# How a two-level dark current responds to exposure and dwell times

A metastable defect in a silicon photodiode switches the dark current between $I_0$ and $I_0+D$. How does its noise respond when one condition changes? Derive the variance first, then predict each change before reading its answer.

**Conventions.** Currents are in electrons per second, so the integrated current $Q$ over an exposure $T$ is a pure number. The mean dwell times are $t_0$ in the low state and $t_1$ in the high state. Dwell times are independent and exponentially distributed, and the process is stationary. Variances refer to an ensemble of such exposures.

**Reference model.** Both dwell times are 1 s and the frame lasts 30 ms. The step is an assumed $D=$ 2000 electrons per second.

## Building the result

Let $P(u)$ be the probability that the current is high at time $u$, given that it was high at time 0. Then

$$\frac{dP}{du}=\frac{1-P}{t_0}-\frac{P}{t_1}=\frac{1}{t_0}-\frac{P}{\tau},\qquad \frac1\tau=\frac1{t_0}+\frac1{t_1}.$$

**Pause.** What value does $P$ approach, and how quickly?

It approaches the stationary high-state probability $p=\tau/t_0=t_1/(t_0+t_1)$ with time constant $\tau$. With $P(0)=1$,

$$P(u)=p+(1-p)e^{-u/\tau}.$$

The current is high at both times with probability $pP(u)$. Subtracting $p^2$ and multiplying by $D^2$ gives the covariance of the current:

$$C(u)=D^2p(1-p)e^{-u/\tau}.$$

The variance of $Q$ is the double integral of $C$ over all pairs of times in the exposure. Collecting pairs by their separation $u$ gives

$$V=2\int_0^T(T-u)\,C(u)\,du=2D^2p(1-p)\tau^2\left[\frac T\tau-1+e^{-T/\tau}\right].$$

If the electron count is Poisson distributed with mean $Q$ for each given current history, the law of total variance gives a count variance of $\langle Q\rangle+V$. The first term is shot noise. The second is the added telegraph noise, whose response is studied here.

## A form made for prediction

Set $x=T/\tau$ and $u=Tv$. Then

$$V=D^2p(1-p)T^2F(x),\qquad F(x)=\int_0^1 2(1-v)e^{-xv}\,dv=\frac{2(x-1+e^{-x})}{x^2}.$$

**Pause.** Does $F$ rise or fall with $x$, and how far can it be from 1 when $x$ is small?

The exponential falls with $x$ at every $v>0$, so $F$ falls, starting from $F(0)=1$. Since $e^{-xv}\ge 1-xv$,

$$1-\frac x3\le F(x)\le 1.$$

In the reference model $p=1/2$, $\tau=$ 0.50 s and $x=$ 0.060. The standard deviation $\sqrt V$ is 29.7 electrons. Its ceiling, $DT/2$, is 30 electrons and belongs to a current that stays in one state throughout each exposure.

Each change below starts again from this reference.

## Change 1: double the exposure

The frame becomes 60 ms. Shot noise variance doubles, because $\langle Q\rangle$ is proportional to $T$.

**Predict.** Does the telegraph variance also double?

**Reasoning.** The factor $T^2$ contributes 4. Doubling $x$ lowers $F$, so the ratio is below 4. The bounds on $F$ keep it above $4(1-2x/3)=$ 3.84.

**Calculation.** The variance rises by a factor of 3.92, and the standard deviation by 1.98. Charge contributions from different parts of the frame remain correlated, so they add nearly in amplitude.

## Change 2: switch ten times faster

Both dwell times become 0.1 s.

**Predict.** Does the variance fall by a factor near ten?

**Reasoning.** Equal dwell times leave $p$ unchanged. The whole effect therefore comes through $F$, whose argument rises to 0.60. The variance falls, but the lower bound on $F$ keeps at least 0.80 of its reference value.

**Calculation.** The variance ratio is 0.843, and the standard deviation becomes 27.3 electrons.

**Pause.** What could slower switching do instead?

With $p$ fixed, letting $\tau$ grow without limit takes $F$ to 1. The variance can then rise by no more than a factor of 1.020.

## Change 3: alter the high-state dwell time alone

First shorten $t_1$ to 0.25 s, with $t_0$ fixed. Then, starting again from the reference, lengthen $t_1$ to 4 s.

**Predict.** Do the two changes have opposite signs?

**Reasoning.** The high-state probability becomes $1/5$ in the first case and $4/5$ in the second. In both, $p(1-p)$ falls from $1/4$ to $4/25$, a factor of 0.64. Both changes therefore push the variance down by this factor before $F$ is considered.

The correction from $F$ separates them. Shortening $t_1$ shortens $\tau$ and lowers $F$; lengthening $t_1$ does the reverse. The bounds on $F$ place the first variance ratio between 0.608 and 0.64, and the second between 0.64 and 0.653.

**Calculation.** The variance ratios are 0.621 for the shorter dwell and 0.645 for the longer one. Both signs are negative. The longer high state raises the mean dark charge while lowering its telegraph variance, because the state has become more predictable.

## Change 4: expose a thousand times longer

The exposure becomes 30 s, so $x$ rises to 60.

**Predict.** Does the standard deviation rise a thousandfold?

**Reasoning.** The exposure now spans many correlation times. Rewrite the factor as

$$F(x)=\frac2x\left(1-\frac{1-e^{-x}}x\right).$$

For $x>1$ it lies between $(2/x)(1-1/x)$ and $2/x$. The leading term of the variance is thus $2D^2p(1-p)\tau T$, which grows as $T$ instead of $T^2$. Combining these bounds with those on the reference value of $F$ puts the standard deviation ratio between 181 and 184.

**Calculation.** The standard deviation rises by a factor of 183. Divided by the exposure, it falls to 0.183 of its reference value: the telegraph signal now averages within the exposure.

The standard deviation follows the ceiling $DT/2$ at short exposures, then bends over towards the square root of the long-exposure leading term, $D\sqrt{2p(1-p)\tau T}$. The two limiting lines cross at $T=2\tau=$ 1.0 s. The plot shows $\sqrt V$ against the exposure $T$ on logarithmic axes, with both dwell times fixed at 1 s and $D=$ 2000 electrons per second.

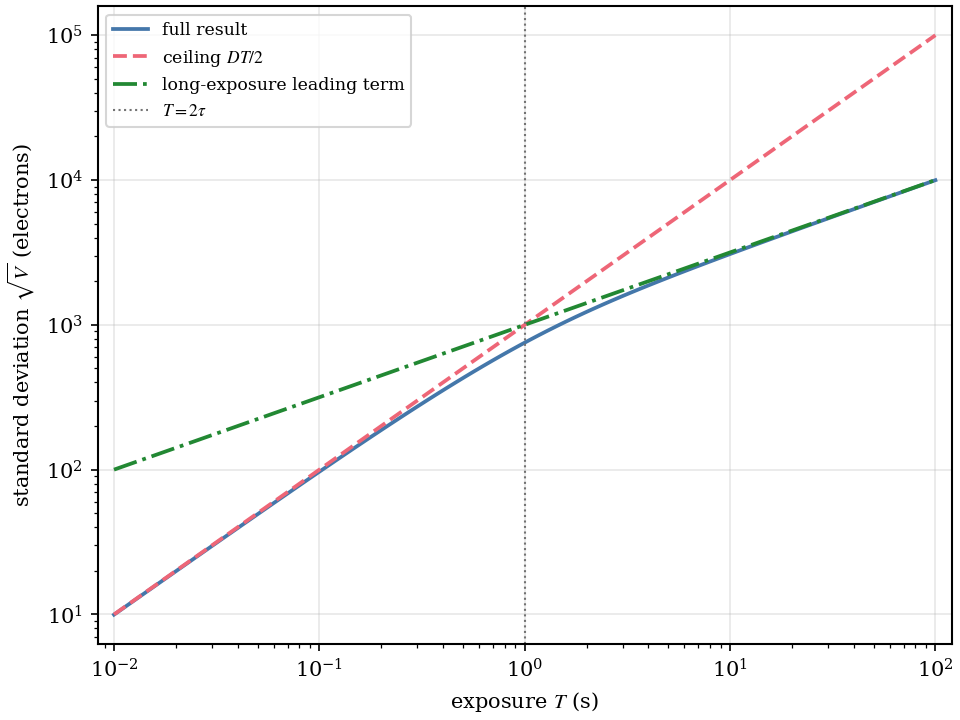

## Check your predictions

| Change from the reference | $T/\tau$ | Variance ratio | $\sqrt V$ in electrons |
|---|---:|---:|---:|
| none | 0.0600 | 1 | 29.7 |
| exposure doubled | 0.120 | 3.92 | 58.8 |
| both dwell times divided by 10 | 0.600 | 0.843 | 27.3 |
| high-state dwell divided by 4 | 0.150 | 0.621 | 23.4 |
| high-state dwell multiplied by 4 | 0.0375 | 0.645 | 23.9 |
| exposure multiplied by 1000 | 60 | 3.34 × 10⁴ | 5430 |

**Last prediction.** Double the step $D$ in any row. What happens?

Neither $p$ nor $x$ changes, and $V$ contains $D^2$. The variance rises by a factor of 4 and the standard deviation by a factor of 2, in every row.